# Static capture in a loaded molecular glass: limits, crossovers, scaling

## Premises and the law

I want the mean number $Y$ of acid molecules per absorbed EUV photon as a function of the acid-generator loading. The model system is a sulfonium salt $\mathrm{Ar_3S^+X^-}$ dissolved in a calixarene glass. The net reaction I count is

$$\mathrm{Ar_3S^+X^- + e^- + H^+ \rightarrow Ar_2S + Ar^\bullet + HX},$$

with the proton supplied by the ionised glass. My premises are:

1. Each absorbed photon leaves $N$ thermalised electrons, which do not move.
2. An electron reacts with one generator if at least one lies within the distance $R$, and otherwise with none. Among several generators in reach it picks one at random.
3. Generators are points placed independently and uniformly, with number density $c$. Their positions are independent of those of the electrons, and every capture sphere lies inside the film.
4. A proton is available for every anion set free, so one capture gives one acid.
5. Depletion is left out at first: no electron finds its generator already used by another.

Let $V=4\pi R^3/3$ be the capture volume. The number of generators in it has a Poisson distribution with mean

$$x=cV=\frac{4\pi}{3}R^3c .$$

The sphere is empty with probability $e^{-x}$, so an electron is captured with probability $p=1-e^{-x}$. Expectations add, whether or not the captures are independent, and therefore

$$Y=N\left[1-\exp\left(-\frac{4\pi}{3}R^3c\right)\right].$$

If the electron number fluctuates from photon to photon independently of the generator positions, the same line holds with $N$ read as the mean.

I can check this through the distance $r$ to the nearest generator. Its probability density is $4\pi r^2c\,e^{-4\pi r^3c/3}$, and the integral from 0 to $R$ returns $p$.

## Dimensional analysis

$Y$ and $N$ are pure numbers, $R$ is a length and $c$ an inverse volume. The one independent dimensionless group that $R$ and $c$ can form is $cR^3$, so $Y$ depends on $N$ and $cR^3$. Additivity makes it proportional to $N$. Hence $Y/N$ plotted against $x$ is a single curve for all loadings and capture radii.

Loading is specified as a mass fraction $w$ of salt. With film density $\rho$, taken as independent of composition, and mass $m$ per salt formula unit,

$$c=\frac{w\rho}{m},\qquad x=\frac{w}{w^*},\qquad w^*=\frac{m}{\rho V}.$$

The scale $w^*$ is the loading that puts one generator, on average, into a capture sphere. It falls as $R^{-3}$.

## Small and large $c$

**Dilute side.** Expanding the exponential gives

$$Y=NVc\left(1-\frac{Vc}{2}+O(V^2c^2)\right).$$

The leading term counts generators in reach. The correction removes pairs: a sphere that holds two generators still yields one acid.

**Loaded side.** For $x\gg1$,

$$Y=N-Ne^{-Vc}.$$

The plateau is $N$, one acid per electron. The shortfall is exponential in $c$, so each further increment $1/V$ of generator density divides it by $e$.

**Local exponent.** The logarithmic slope joins the two sides:

$$S=\frac{\partial\ln Y}{\partial\ln c}=\frac{x}{e^x-1}.$$

It tends to $1-x/2$ for small $x$ and to $xe^{-x}$ for large $x$.

## Small and large $R$

At fixed $c$ the same limits read

$$Y\simeq\frac{4\pi}{3}NcR^3\left(1-\frac{2\pi}{3}cR^3\right),\qquad Y=N-Ne^{-4\pi cR^3/3}.$$

The local exponent in $R$ is $3S$. On the dilute side a relative error in $R$ therefore enters the yield three times over, while on the plateau it drops out.

The crossover radius, where $x=1$, is

$$R^*=\left(\frac{3}{4\pi c}\right)^{1/3}.$$

The mean distance to the nearest generator is $\Gamma(4/3)\,R^*$. This follows by integrating the probability $e^{-(r/R^*)^3}$ of an empty sphere over $r$. The crossover thus occurs when the capture radius is comparable with the nearest-generator distance.

## Where the crossover lies

I keep several definitions apart, since they give different loadings:

- The dilute line $Nx$ meets the plateau $N$ at $x=1$.
- On a logarithmic loading axis the slope is $\partial Y/\partial\ln c=Nxe^{-x}$. Its maximum is also at $x=1$.
- Half of the plateau is reached at $x=\ln2$.
- On a linear $R$ axis the slope is $4\pi NcR^2e^{-x}$. Setting its logarithmic derivative $2/R-3x/R$ to zero puts the steepest point at $x=2/3$.

To measure the width of the crossover I set a relative tolerance $\varepsilon=$ 0.1. The dilute line overestimates $Y$ by the fraction $\varepsilon$ when

$$\frac{x}{1-e^{-x}}=1+\varepsilon .$$

The root is $x=$ 0.194; the leading correction alone would give $2\varepsilon$. The yield comes within $\varepsilon$ of the plateau at $x=\ln(1/\varepsilon)=$ 2.30. Between these marks neither limit meets the tolerance. The interval spans a factor of 11.9 in $c$, but a factor of 2.28 in $R$, because $x$ goes as the cube of $R$.

The full law stays below both limits and falls furthest short of them, as a ratio, where they meet at $x=1$. The figure shows $Y/N$ against $x$ on logarithmic axes, without depletion, together with the dilute line and the plateau. The vertical lines mark the two ends of the crossover for $\varepsilon=$ 0.1.

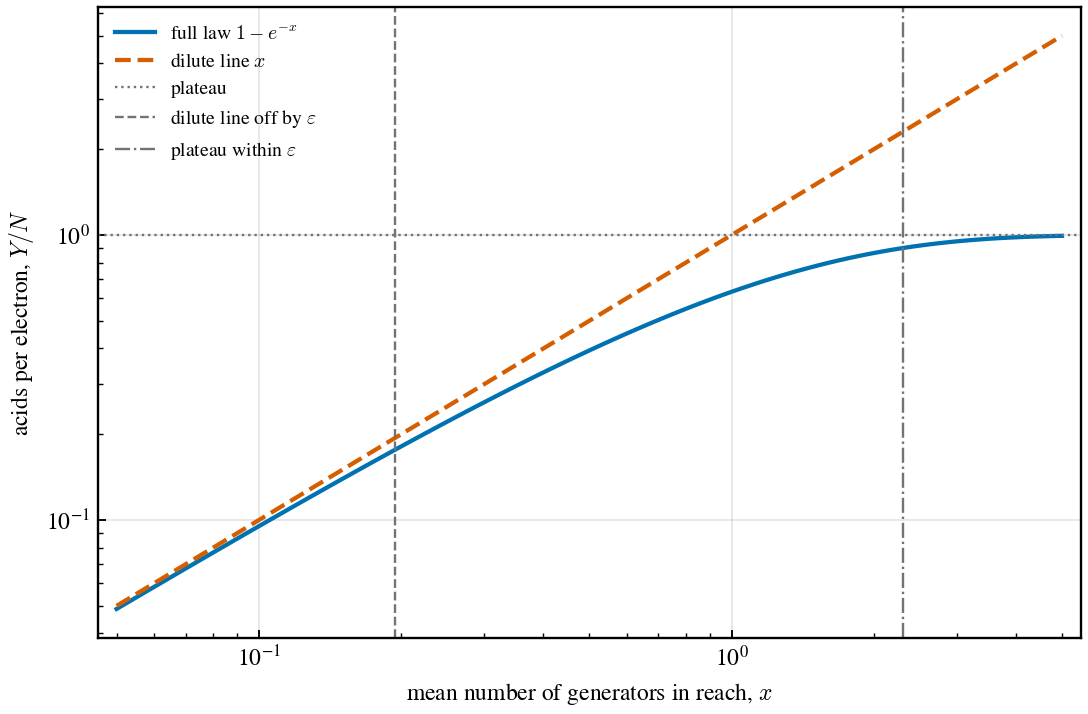

## Numbers for the model glass

I assume $N=$ 4, $R=$ 1.5 nm, $\rho=$ 1.2 g/cm³ and $m=$ 500 amu. The yields below belong to this model, not to a particular salt or calixarene.

The capture volume is 14.1 nm³ and the crossover loading is $w^*=$ 0.0489. Half of the plateau is reached at $w=$ 0.0339.

| $w$ | $c$ (nm⁻³) | $x$ | $Y$ | $S$ |
|---|---|---|---|---|
| 0.02 | 0.0289 | 0.409 | 1.34 | 0.810 |
| 0.05 | 0.0723 | 1.02 | 2.56 | 0.575 |
| 0.1 | 0.145 | 2.04 | 3.48 | 0.304 |
| 0.2 | 0.289 | 4.09 | 3.93 | 0.0698 |
| 0.3 | 0.434 | 6.13 | 3.99 | 0.0134 |

The first row lies below $x=1$, and the last two lie within $\varepsilon$ of the plateau. Going from $w=$ 0.1 to 0.2 doubles the generator density and multiplies the yield by 1.13.

At $w=$ 0.1 the crossover radius is $R^*=$ 1.18 nm and the mean nearest-generator distance is 1.06 nm. The assumed $R$ exceeds both, which places this loading on the saturated side of $x=1$.

There is also a bound from composition. Since $w\le1$, the point $x=1$ can be reached only if $V\ge m/\rho$, or

$$R\ge\left(\frac{3m}{4\pi\rho}\right)^{1/3}.$$

For the assumed mass and density this is 0.549 nm. With a smaller capture radius, the model stays below $x=1$ at every loading.

## Reading $R$ and $N$ from a doubling experiment

Let $r_2=Y(2c)/Y(c)$. Factoring $1-e^{-2x}=(1-e^{-x})(1+e^{-x})$ gives

$$r_2=1+e^{-x},\qquad R=\left[\frac{-3\ln(r_2-1)}{4\pi c}\right]^{1/3},\qquad N=\frac{Y(c)^2}{2Y(c)-Y(2c)}.$$

The ratio runs from 2 in the dilute limit to 1 on the plateau, and it does not contain $N$.

For a known $c$, a small error $\delta r_2$ propagates as

$$\frac{|\delta R|}{R}=\frac{e^x}{3x}\,|\delta r_2| .$$

The factor diverges as $1/(3x)$ on the dilute side and grows exponentially on the loaded side. Its minimum is $e/3$ at $x=1$. The best pair of loadings for finding $R$, at a fixed error in the ratio, is therefore $w^*$ and $2w^*$. With $|\delta r_2|=$ 0.02 the relative error in $R$ is then 0.0181; starting from $w=$ 0.1 instead, it is 0.0252.

## Small and large $N$

The law is linear in $N$ and has no crossover of its own in that parameter. A crossover appears once I allow electrons to compete for generators.

Suppose all electrons of a photon thermalise within a distance $b$ of the absorption point. Their capture spheres then lie inside a ball of radius $b+R$, and the acids cannot outnumber the generators in that ball. On average,

$$Y\le\frac{4\pi}{3}(b+R)^3c .$$

The law without depletion meets this ceiling at

$$N_{\rm cap}=\left(1+\frac bR\right)^3\frac{x}{1-e^{-x}} .$$

For small $x$ this tends to $(1+b/R)^3$, and for large $x$ it grows in proportion to $x$. Above $N_{\rm cap}$ the law would demand more generators than the ball contains. With an assumed $b=$ 3 nm and $w=$ 0.1, $N_{\rm cap}=$ 63.4, which is above the assumed $N$. This is a necessary condition for the law; overlap can reduce the yield at smaller $N$ too.

## Competition between electrons of one photon

The dilute limit needs care. If the spheres of one photon cover a joint volume $V_\cup$, a single generator inside it gives one acid, however many spheres contain it. Configurations with two or more generators contribute at order $c^2$. So

$$Y=cV_\cup+O(c^2),$$

and the dilute slope is $NV$ only if the spheres do not overlap. Lowering the loading does not cure this form of depletion.

For two electrons a distance $d<2R$ apart I can solve the problem in full. Two spherical caps make up the overlap, whose share of $V$ is

$$v=1-\frac{3d}{4R}+\frac{d^3}{16R^3}.$$

Near contact, with $\delta=2R-d$, this starts as $v\simeq3\delta^2/(8R^2)$. For small $d$ it is $v\simeq1-3d/(4R)$.

Let the first electron react before the second. The second loses its acid to the first if three things hold:

- its sphere holds exactly one generator, with probability $xe^{-x}$;
- that generator lies in the overlap, with probability $v$;
- the first electron picked it out of the $k+1$ generators in its own sphere.

Here $k$ is the Poisson number in the part of the first sphere outside the overlap, with mean $\mu=(1-v)x$. The average of $1/(k+1)$ is $(1-e^{-\mu})/\mu$. The mean loss is the product,

$$L=\frac{v}{1-v}\,e^{-x}\left[1-e^{-(1-v)x}\right],\qquad Y_{\rm pair}=2(1-e^{-x})-L .$$

The limits are:

- $x\to0$: $L\simeq vx$, so $Y_{\rm pair}\simeq(2-v)x=cV_\cup$, as required.
- $x\to\infty$ at fixed $v<1$: $Y_{\rm pair}\simeq2-\left(2+\dfrac{v}{1-v}\right)e^{-x}$. The plateau survives and the prefactor of the shortfall grows.
- $v\to1$: $L\to xe^{-x}$, the probability that two coincident spheres hold a single generator.

The relative loss is

$$\frac{L}{2(1-e^{-x})}=\frac{v}{2(1-v)}\,\frac{1-e^{-(1-v)x}}{e^x-1}.$$

In the last fraction the numerator is concave, the denominator is convex, and both vanish at $x=0$. The ratio therefore falls steadily with $x$, from the dilute value $v/2$. Loading protects against competition within a pair.

For an assumed separation $d=$ 2 nm, $v=$ 0.148. The relative loss is 0.0741 in the dilute limit and 0.0107 at $w=$ 0.1.

## Competition between photons: the dose limit

Now let absorbed photons have number density $n$, with independent, uniformly distributed positions. I keep the spheres belonging to one photon disjoint, so that any competitor comes from another photon.

Take an electron with at least one generator in reach, and look at the nearest one. If depletion robs the electron of its reaction, this generator must have been used. That requires a foreign electron within $R$ of it. The mean number of such electrons is

$$\eta=nNV,$$

and the probability of finding at least one cannot exceed this mean. Hence, for $\eta\le1$ and any order of reactions,

$$N(1-e^{-x})(1-\eta)\le Y\le N(1-e^{-x}).$$

The relative loss is at most $\eta$, and $\eta$ does not contain $c$. The dose condition $\eta\ll1$ is thus separate from the loading crossover $x=1$. It scales as $n\propto N^{-1}R^{-3}$.

To guarantee a loss no larger than $\varepsilon=$ 0.1, I set $n=\varepsilon/(NV)=$ 0.00177 nm⁻³. At a wavelength $\lambda=$ 13.5 nm each photon deposits $hc_0/\lambda$, with $c_0$ the speed of light, so the absorbed energy density is 26.0 J/cm³. For an assumed absorption coefficient $a=$ 0.005 nm⁻¹, the dose entering the top of the film is

$$D=\frac{\varepsilon}{NV}\,\frac{hc_0}{\lambda a}=\ \text{energy per area},$$

which comes to 0.520 mJ/cm². Above this dose the bound no longer guarantees the tolerance; the actual loss may still be smaller.

## Finite number of generators

A simulation cell with a fixed number $M$ of generators in a volume $M/c$ replaces the Poisson law by a binomial one. For $x<M$ the probability of an empty sphere is

$$\left(1-\frac xM\right)^M=e^{-x}\left(1-\frac{x^2}{2M}+O(M^{-2})\right).$$

The cell therefore overestimates the yield by $Ne^{-x}x^2/(2M)$ to leading order. This correction vanishes as $x^2$ on the dilute side and exponentially on the loaded side. For $M=$ 100 and $w=$ 0.1, it is 0.0108 acids per photon.

## Summary of the scales

| Parameter | Small side | Large side | Crossover |
|---|---|---|---|
| $c$ | $Y\simeq NVc$ | $Y\simeq N$ | $c=1/V$ |
| $R$ | $Y\propto R^3$ | $Y\simeq N$ | $R=(3/4\pi c)^{1/3}$ |
| $N$ | $Y=Np$ for disjoint spheres | $Y\le4\pi(b+R)^3c/3$ | $N_{\rm cap}$ |
| $n$ | relative loss $\le nNV$ | bound gives no guarantee | $n=1/(NV)$ |

The first two rows hold without depletion. The last row assumes disjoint spheres within each photon's set of electrons.